# Bohr levels of a one-electron atom with nuclear motion

An electron and a nucleus bound by their Coulomb attraction both move about their common centre of mass. This page derives the orbits, energy levels and spectral terms that follow when the total angular momentum of the pair is quantised, and evaluates them for the Lyman-α line of hydrogen-like iron, Fe$^{25+}$.

## Conventions and premises

We use SI units. The electron has mass $m_e$ and charge $-e$, with $e>0$. The nucleus has mass $M$ and charge $+Ze$. The total mass is $M_{\mathrm t}=m_e+M$. The fine-structure constant, the Bohr radius and the Rydberg constant are defined by

$$
\alpha=\frac{e^2}{4\pi\varepsilon_0\hbar c},\qquad a_0=\frac{\hbar}{m_e c\,\alpha},\qquad R_\infty=\frac{m_e c\,\alpha^2}{2h},
$$

where $h=2\pi\hbar$. Both $a_0$ and $R_\infty$ contain the electron mass and are independent of the nucleus. The strength of the attraction is abbreviated as

$$
K=\frac{Ze^2}{4\pi\varepsilon_0}=Z\alpha\hbar c .
$$

The energy is zero when both particles are at rest and infinitely far apart, so bound states have negative energy. A wavenumber is a reciprocal vacuum wavelength, without a factor $2\pi$. A superscript $\infty$ marks the limit $M\to\infty$, in which the nucleus is fixed.

The derivation rests on four premises.

- **P1. Mechanics.** The electron and the nucleus are spinless point particles that obey Newton's laws. They interact through the instantaneous Coulomb potential energy $-K/r$, where $r$ is their separation. There is no external field.
- **P2. Stationary states.** In a stationary state the separation $r$ is constant in time and the atom does not radiate.
- **P3. Quantisation.** In a stationary state the total angular momentum of both particles about their centre of mass has magnitude $L=n\hbar$, with $n=1,2,3,\dots$
- **P4. Emission.** The atom passes from one stationary state to a lower one by emitting one photon, of energy $E_{\mathrm{ph}}=h\nu$ and momentum $E_{\mathrm{ph}}/c$. The total energy and the total momentum are conserved.

P2 to P4 are postulates added to the mechanics of P1. The results hold for the model that these four premises define, at any value of the mass ratio $m_e/M$.

## Step 1. Separate the centre of mass

Let $\mathbf r_e$ and $\mathbf r_N$ be the positions of the electron and the nucleus in an inertial frame. Define the relative position and the centre of mass by

$$
\mathbf r=\mathbf r_e-\mathbf r_N,\qquad \mathbf X=\frac{m_e\mathbf r_e+M\mathbf r_N}{M_{\mathrm t}} .
$$

Solving these two linear equations for the particle positions gives

$$
\mathbf r_e=\mathbf X+\frac{M}{M_{\mathrm t}}\,\mathbf r,\qquad \mathbf r_N=\mathbf X-\frac{m_e}{M_{\mathrm t}}\,\mathbf r . \tag{1}
$$

By P1 the forces on the two particles are equal and opposite:

$$
m_e\ddot{\mathbf r}_e=-\frac{K\,\mathbf r}{r^3},\qquad M\ddot{\mathbf r}_N=+\frac{K\,\mathbf r}{r^3}.
$$

Adding the equations gives $M_{\mathrm t}\ddot{\mathbf X}=0$. The centre of mass therefore moves uniformly, and the frame in which it rests is inertial. Dividing each equation by its mass and subtracting the second from the first gives $\ddot{\mathbf r}=-(1/m_e+1/M)K\mathbf r/r^3$, or

$$
\mu\,\ddot{\mathbf r}=-\frac{K\,\mathbf r}{r^3},\qquad \mu=\frac{m_eM}{m_e+M}=\frac{m_e}{1+m_e/M}. \tag{2}
$$

The relative position moves like a single particle of **reduced mass** $\mu$ attracted to a fixed centre. The force constant $K$ is unchanged, since it depends on the charges and not on the masses.

## Step 2. Express the energy and the angular momentum in relative coordinates

Differentiate (1) and insert the velocities into the kinetic energy of the pair:

$$
E_{\mathrm{kin}}=\frac{m_e}{2}\left(\dot{\mathbf X}+\frac{M}{M_{\mathrm t}}\dot{\mathbf r}\right)^2+\frac{M}{2}\left(\dot{\mathbf X}-\frac{m_e}{M_{\mathrm t}}\dot{\mathbf r}\right)^2 .
$$

The two cross terms are $+\mu\,\dot{\mathbf X}\cdot\dot{\mathbf r}$ and $-\mu\,\dot{\mathbf X}\cdot\dot{\mathbf r}$, and they cancel. The coefficient of $\dot{\mathbf r}^2/2$ is

$$
m_e\frac{M^2}{M_{\mathrm t}^2}+M\frac{m_e^2}{M_{\mathrm t}^2}=\frac{m_eM\,(M+m_e)}{M_{\mathrm t}^2}=\mu . \tag{3}
$$

With the total momentum $\mathbf P=M_{\mathrm t}\dot{\mathbf X}$, the total energy is thus

$$
E_{\mathrm{tot}}=\frac{P^2}{2M_{\mathrm t}}+E,\qquad E=\frac{\mu}{2}\dot{\mathbf r}^2-\frac{K}{r}. \tag{4}
$$

The first term belongs to the translation of the whole atom. The second, $E$, is the internal energy, whose allowed values are the levels we seek.

By (1), the positions measured from the centre of mass are $(M/M_{\mathrm t})\,\mathbf r$ for the electron and $-(m_e/M_{\mathrm t})\,\mathbf r$ for the nucleus. Each angular momentum contains its position factor twice, once in the position and once in the velocity, so the minus sign drops out and the two contributions point the same way. Using (3),

$$
\mathbf L=\left(m_e\frac{M^2}{M_{\mathrm t}^2}+M\frac{m_e^2}{M_{\mathrm t}^2}\right)\mathbf r\times\dot{\mathbf r}=\mu\,\mathbf r\times\dot{\mathbf r}. \tag{5}
$$

The angular momentum of the fictitious particle of mass $\mu$ is therefore the **total** angular momentum of the pair, the quantity that P3 fixes. It is conserved: $\dot{\mathbf L}=\mu\,\mathbf r\times\ddot{\mathbf r}=0$, because by (2) the acceleration lies along $\mathbf r$.

## Step 3. Find the circular orbits

Since $\mathbf r$ is perpendicular to the constant, nonzero vector $\mathbf L$, the motion lies in a plane. By P2 the length of $\mathbf r$ is constant, so its tip moves on a circle. Let $\omega$ be the angular velocity and $v=\omega r$ the relative speed. Equation (5) becomes

$$
L=\mu r^2\omega=\mu v r , \tag{6}
$$

and because $L$ and $r$ are constant, so is $\omega$. Uniform circular motion has an inward acceleration $v^2/r$. Equation (2) then requires $\mu v^2/r=K/r^2$, that is,

$$
\mu v^2 r=K . \tag{7}
$$

Dividing (7) by (6) eliminates both $\mu$ and $r$ and gives $v$. Putting that speed back into (6) gives $r$, and their quotient gives $\omega$:

$$
v=\frac{K}{L},\qquad r=\frac{L^2}{\mu K},\qquad \omega=\frac{\mu K^2}{L^3}. \tag{8}
$$

By (7) the kinetic energy $\mu v^2/2$ equals $K/(2r)$, half the magnitude of the potential energy. The internal energy in (4) is then

$$
E=\frac{K}{2r}-\frac{K}{r}=-\frac{K}{2r}=-\frac{\mu K^2}{2L^2}. \tag{9}
$$

Up to this point $L$ is a continuous parameter: each positive value gives one radius and one energy.

## Step 4. Quantise the total angular momentum

Apply P3 by setting $L=n\hbar$ in (8) and (9), and substitute $K=Z\alpha\hbar c$. The relative speed is

$$
v_n=\frac{K}{n\hbar}=\frac{Z\alpha c}{n}, \tag{10}
$$

which contains neither mass. The separation is $r_n=n^2\hbar^2/(\mu K)=n^2\hbar/(\mu cZ\alpha)$. The definition of $a_0$ gives $\hbar/(c\alpha)=m_ea_0$, so

$$
\boxed{\,r_n=\frac{n^2a_0}{Z}\,\frac{m_e}{\mu}\,} \tag{11}
$$

The energy is $E_n=-\mu K^2/(2n^2\hbar^2)$, and with $K^2/\hbar^2=(Z\alpha)^2c^2$ it becomes

$$
\boxed{\,E_n=-\frac{\mu c^2(Z\alpha)^2}{2n^2}\,} \tag{12}
$$

The lowest level is $n=1$. The levels rise towards zero as $n\to\infty$, so the internal energy needed to separate the pair from its lowest level is $-E_1$. Although $c$ appears in (12), the product $\alpha c=e^2/(4\pi\varepsilon_0\hbar)$ is independent of $c$, in agreement with the Newtonian premise P1.

For $M\to\infty$ the reduced mass tends to $m_e$, and the levels tend to $E_n^\infty=-m_ec^2(Z\alpha)^2/(2n^2)$. For a finite nuclear mass, (2) and (12) give

$$
E_n=\frac{E_n^\infty}{1+m_e/M},\qquad E_n-E_n^\infty=\frac{m_e}{m_e+M}\,\lvert E_n^\infty\rvert>0 . \tag{13}
$$

Nuclear motion thus reduces the binding energy of every level by the same fraction.

### The orbits of the two particles

The length $r_n$ is the distance between the particles. Their own orbit radii about the centre of mass follow from (1), with $M/M_{\mathrm t}=\mu/m_e$ and $m_e/M_{\mathrm t}=\mu/M$:

$$
\rho_e=\frac{\mu}{m_e}\,r_n=\frac{n^2a_0}{Z},\qquad \rho_N=\frac{\mu}{M}\,r_n=\frac{m_e}{M}\,\frac{n^2a_0}{Z}. \tag{14}
$$

The electron's circle has the same radius as for a fixed nucleus. The nucleus stays on the opposite side of the centre of mass, so the separation $r_n=\rho_e+\rho_N$ exceeds its fixed-nucleus value by $\rho_N$. Through $E=-K/(2r)$, this larger separation accounts for the weaker binding in (13).

Both particles turn with the same angular velocity. The two terms of (5) show how they share the angular momentum:

$$
L_e=\frac{M}{M_{\mathrm t}}\,n\hbar,\qquad L_N=\frac{m_e}{M_{\mathrm t}}\,n\hbar,\qquad L_e+L_N=n\hbar . \tag{15}
$$

## Step 5. Form the Ritz terms

Define the **term** of level $n$ as its binding energy divided by $hc$, a positive wavenumber. From (12),

$$
T_n=-\frac{E_n}{hc}=\frac{\mu c\,\alpha^2}{2h}\,\frac{Z^2}{n^2}.
$$

The first factor is $R_\infty$ multiplied by $\mu/m_e$. Therefore

$$
\boxed{\,T_n=\frac{R_MZ^2}{n^2},\qquad R_M=\frac{R_\infty}{1+m_e/M}\,} \tag{16}
$$

The nuclear mass enters through $R_M$ and the nuclear charge through $Z^2$.

A transition from level $n$ to a lower level $n'$ releases the internal energy $\Delta E=E_n-E_{n'}$. Its **Ritz wavenumber** is defined as $\Delta E/(hc)$ and is a difference of two terms:

$$
\tilde\nu_{n\to n'}=T_{n'}-T_n=R_MZ^2\left(\frac{1}{n'^2}-\frac{1}{n^2}\right). \tag{17}
$$

For three levels $n>k>n'$, the intermediate term cancels in the sum $(T_k-T_n)+(T_{n'}-T_k)$. This gives the Ritz combination principle,

$$
\tilde\nu_{n\to k}+\tilde\nu_{k\to n'}=\tilde\nu_{n\to n'} .
$$

The transitions that end on $n'=1$ form the Lyman series, whose wavenumbers approach the limit $T_1=R_MZ^2$. Its first member, $2\to1$, is Lyman-α. For this line the bracket in (17) equals $3/4$, so

$$
\tilde\nu_{2\to1}=\frac34R_MZ^2,\qquad \Delta E_{2\to1}=\frac38\,\mu c^2(Z\alpha)^2 . \tag{18}
$$

By (13), every transition energy satisfies $\Delta E^\infty=(1+m_e/M)\,\Delta E$. We define the **mass shift** $\delta$ as the amount by which nuclear motion lowers the transition energy:

$$
\delta=\Delta E^\infty-\Delta E=\frac{m_e}{M}\,\Delta E . \tag{19}
$$

## Step 6. Obtain the photon energy

An atom of finite mass recoils when it emits, so the photon receives less than $\Delta E$. Let the atom be at rest before the emission. By P4 it afterwards has a momentum of magnitude $P=E_{\mathrm{ph}}/c$, opposite to that of the photon. Energy conservation with (4) reads

$$
\Delta E=E_{\mathrm{ph}}+E_{\mathrm{rec}},\qquad E_{\mathrm{rec}}=\frac{E_{\mathrm{ph}}^2}{2M_{\mathrm t}c^2}. \tag{20}
$$

This is a quadratic equation for $E_{\mathrm{ph}}$. Its positive root is

$$
E_{\mathrm{ph}}=M_{\mathrm t}c^2\left(\sqrt{1+\frac{2\Delta E}{M_{\mathrm t}c^2}}-1\right)=\frac{2\,\Delta E}{1+\sqrt{1+2\Delta E/(M_{\mathrm t}c^2)}}. \tag{21}
$$

In the limit $\Delta E/(M_{\mathrm t}c^2)\to0$ it reduces to Bohr's frequency condition $h\nu=E_n-E_{n'}$, and the wavenumber of the photon equals the Ritz wavenumber (17).

The recoil energy and the mass shift both vanish for a fixed nucleus, and their ratio can be bounded. Since $E_{\mathrm{ph}}<\Delta E$, equation (20) gives $E_{\mathrm{rec}}<\Delta E^2/(2M_{\mathrm t}c^2)$. Divide by (19), and then insert $\Delta E$ from (12):

$$
\frac{E_{\mathrm{rec}}}{\delta}<\frac{M}{M_{\mathrm t}}\,\frac{\Delta E}{2m_ec^2}=\left(\frac{\mu}{m_e}\right)^2\frac{(Z\alpha)^2}{4}\left(\frac{1}{n'^2}-\frac{1}{n^2}\right). \tag{22}
$$

Because $\mu<m_e$, the ratio for Lyman-α is below $3(Z\alpha)^2/16$, whatever the nuclear mass.

## Step 7. Check the quantum rule against the correspondence principle

The correspondence principle requires that, at large $n$, the frequency of a transition between neighbouring levels approach the frequency of the classical radiation. By (1), the electric dipole moment of the pair about its centre of mass is $-e\,\mathbf r\,(M+Zm_e)/M_{\mathrm t}$. It rotates with $\mathbf r$, so the classical dipole radiation has the orbital angular frequency $\omega$.

To see what this requirement fixes, suppose that the total angular momentum were $L=nb$, with an undetermined constant $b$. Equations (8) and (9) would give

$$
\omega_n=\frac{\mu K^2}{n^3b^3},\qquad E_n-E_{n-1}=\frac{\mu K^2}{2b^2}\,\frac{2n-1}{n^2(n-1)^2}.
$$

The ratio of the transition frequency $(E_n-E_{n-1})/\hbar$ to the orbital frequency would then be

$$
\frac{E_n-E_{n-1}}{\hbar\omega_n}=\frac{b}{\hbar}\,\frac{n(2n-1)}{2(n-1)^2}\;\longrightarrow\;\frac{b}{\hbar}\qquad(n\to\infty). \tag{23}
$$

The limit equals one if $b=\hbar$ and for no other value, so P3 satisfies the requirement.

Assigning $n\hbar$ to the electron alone does not. The electron carries the fraction $M/M_{\mathrm t}$ of the total angular momentum, as in (15), so $L_e=n\hbar$ would mean $b=(1+m_e/M)\,\hbar$. The limit in (23) would be $1+m_e/M$. The levels would be $E_n^\infty/(1+m_e/M)^3$, which to first order in $m_e/M$ are shifted three times as far as those in (13).

## Step 8. Find the effect of relativistic kinematics for a fixed nucleus

By (10), the ratio $v_n/c$ grows in proportion to $Z$. To measure what the Newtonian premise leaves out, we solve a comparison model. The nucleus is fixed, and the electron has the relativistic momentum $\gamma m_ev$ and energy $\gamma m_ec^2$, where $\gamma=(1-v^2/c^2)^{-1/2}$. The Coulomb force, P2 and P3 are retained.

On a circle the momentum vector turns at the rate $v/r$, so the force balance and the quantum rule become

$$
\gamma m_ev^2r=K,\qquad \gamma m_evr=n\hbar .
$$

Their quotient is again $v=Z\alpha c/n$, and an orbit exists for $Z\alpha<n$. The first equation gives $K/r=\gamma m_ev^2$. The energy including the rest energy is therefore $\gamma m_ec^2-\gamma m_ev^2=m_ec^2/\gamma$. Subtracting the rest energy and expanding the square root,

$$
E_n^{\mathrm{rel}}=m_ec^2\left(\sqrt{1-\frac{(Z\alpha)^2}{n^2}}-1\right)=E_n^\infty\left(1+\frac{(Z\alpha)^2}{4n^2}+\dots\right). \tag{24}
$$

To leading order, relativistic kinematics increases the binding energy by the fraction $(Z\alpha)^2/(4n^2)$, while nuclear motion decreases it by the fraction $m_e/M$.

## Numerical illustration: Lyman-α of Fe$^{25+}$

Take $Z$ = 26 and a point nucleus with an assumed round mass of $M$ = 56 amu. All values below are those of the model with this mass.

The mass ratio is $m_e/M$ = 9.796 × 10⁻⁶, and the coupling is $Z\alpha$ = 0.1897. By (16), the Rydberg constant falls from $R_\infty$ = 10973732 m$^{-1}$ to $R_M$ = 10973624 m$^{-1}$. The two levels of the line have the following properties.

| Quantity | Equation | $n=1$ | $n=2$ |
|---|---|---|---|
| Relative speed $v_n/c$ | (10) | 0.1897 | 0.09487 |
| Separation $r_n$ (pm) | (11) | 2.035317 | 8.141268 |
| Electron orbit radius $\rho_e$ (pm) | (14) | 2.035297 | 8.141188 |
| Nuclear orbit radius $\rho_N$ (pm) | (14) | 1.99 × 10⁻⁵ | 7.98 × 10⁻⁵ |
| Energy $E_n$ (eV) | (12) | -9197.358 | -2299.340 |
| Term $T_n$ (m$^{-1}$) | (16) | 7.41817 × 10⁹ | 1.85454 × 10⁹ |

**Transition energy.** Equation (18) gives $\Delta E$ = 6898.019 eV. The Ritz wavenumber is 5.56363 × 10⁹ m$^{-1}$, and its reciprocal is a wavelength of 179.739 pm.

**Mass shift.** A fixed nucleus would give $\Delta E^\infty$ = 6898.086 eV. By (19), nuclear motion lowers the transition energy by $\delta$ = 67.6 meV.

**Recoil.** By (20) and (21), the photon energy lies below $\Delta E$ by $E_{\mathrm{rec}}$ = 0.456 meV. This is less than a hundredth of the mass shift, in agreement with the bound $3(Z\alpha)^2/16$ = 0.00675 from (22).

**Relativistic comparison.** Equation (24) gives $E_2^{\mathrm{rel}}-E_1^{\mathrm{rel}}$ = 6977.2 eV, which exceeds $\Delta E^\infty$ by 79.1 eV. At this nuclear charge, changing the kinematics moves the line more than a thousand times as far as releasing the nucleus does, and in the opposite direction.

The size of each of the three corrections to the Lyman-α energy is plotted against $Z$, with the nuclear mass held at $M$ = 56 amu and iron marked at $Z$ = 26. The mass shift grows as $Z^2$, whereas the relativistic correction and the recoil energy grow to leading order as $Z^4$. The relativistic correction therefore outgrows the mass shift as $Z$ rises, while the recoil energy stays below the mass shift over the whole range, as (22) requires.

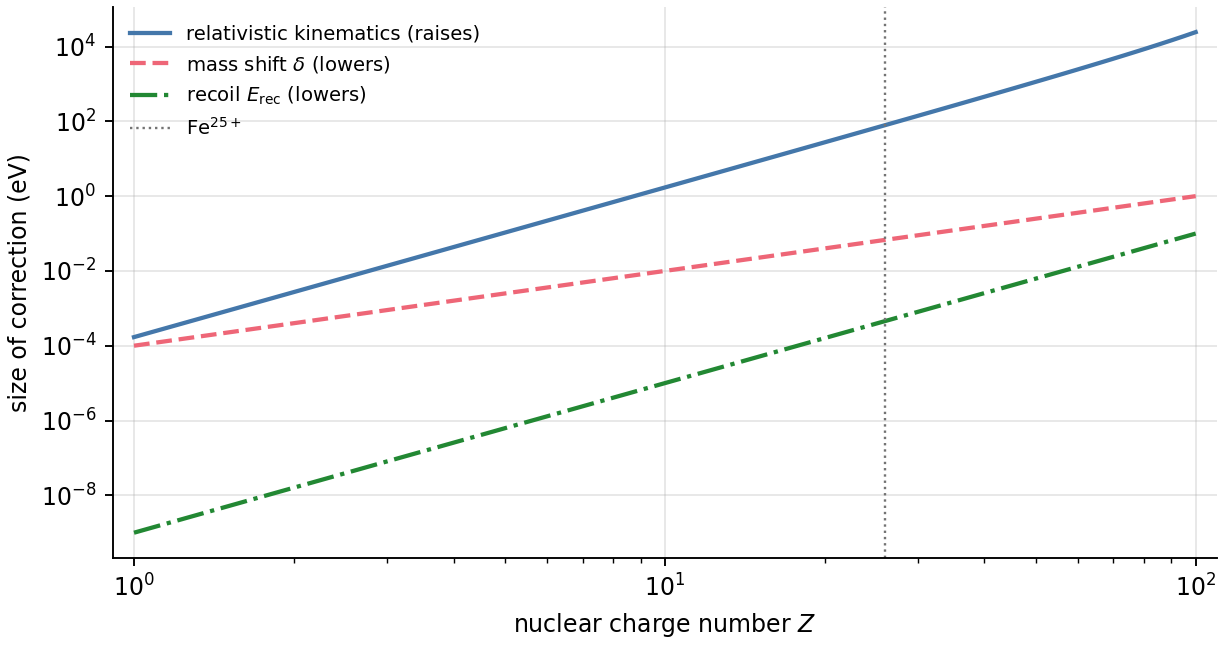

Under premises P1 to P4, the Lyman-α photon of Fe$^{25+}$ has an energy of 6.898 keV, and the motion of the nucleus about the centre of mass lowers the level spacing by the fraction $m_e/(m_e+M)$ = 9.80 × 10⁻⁶.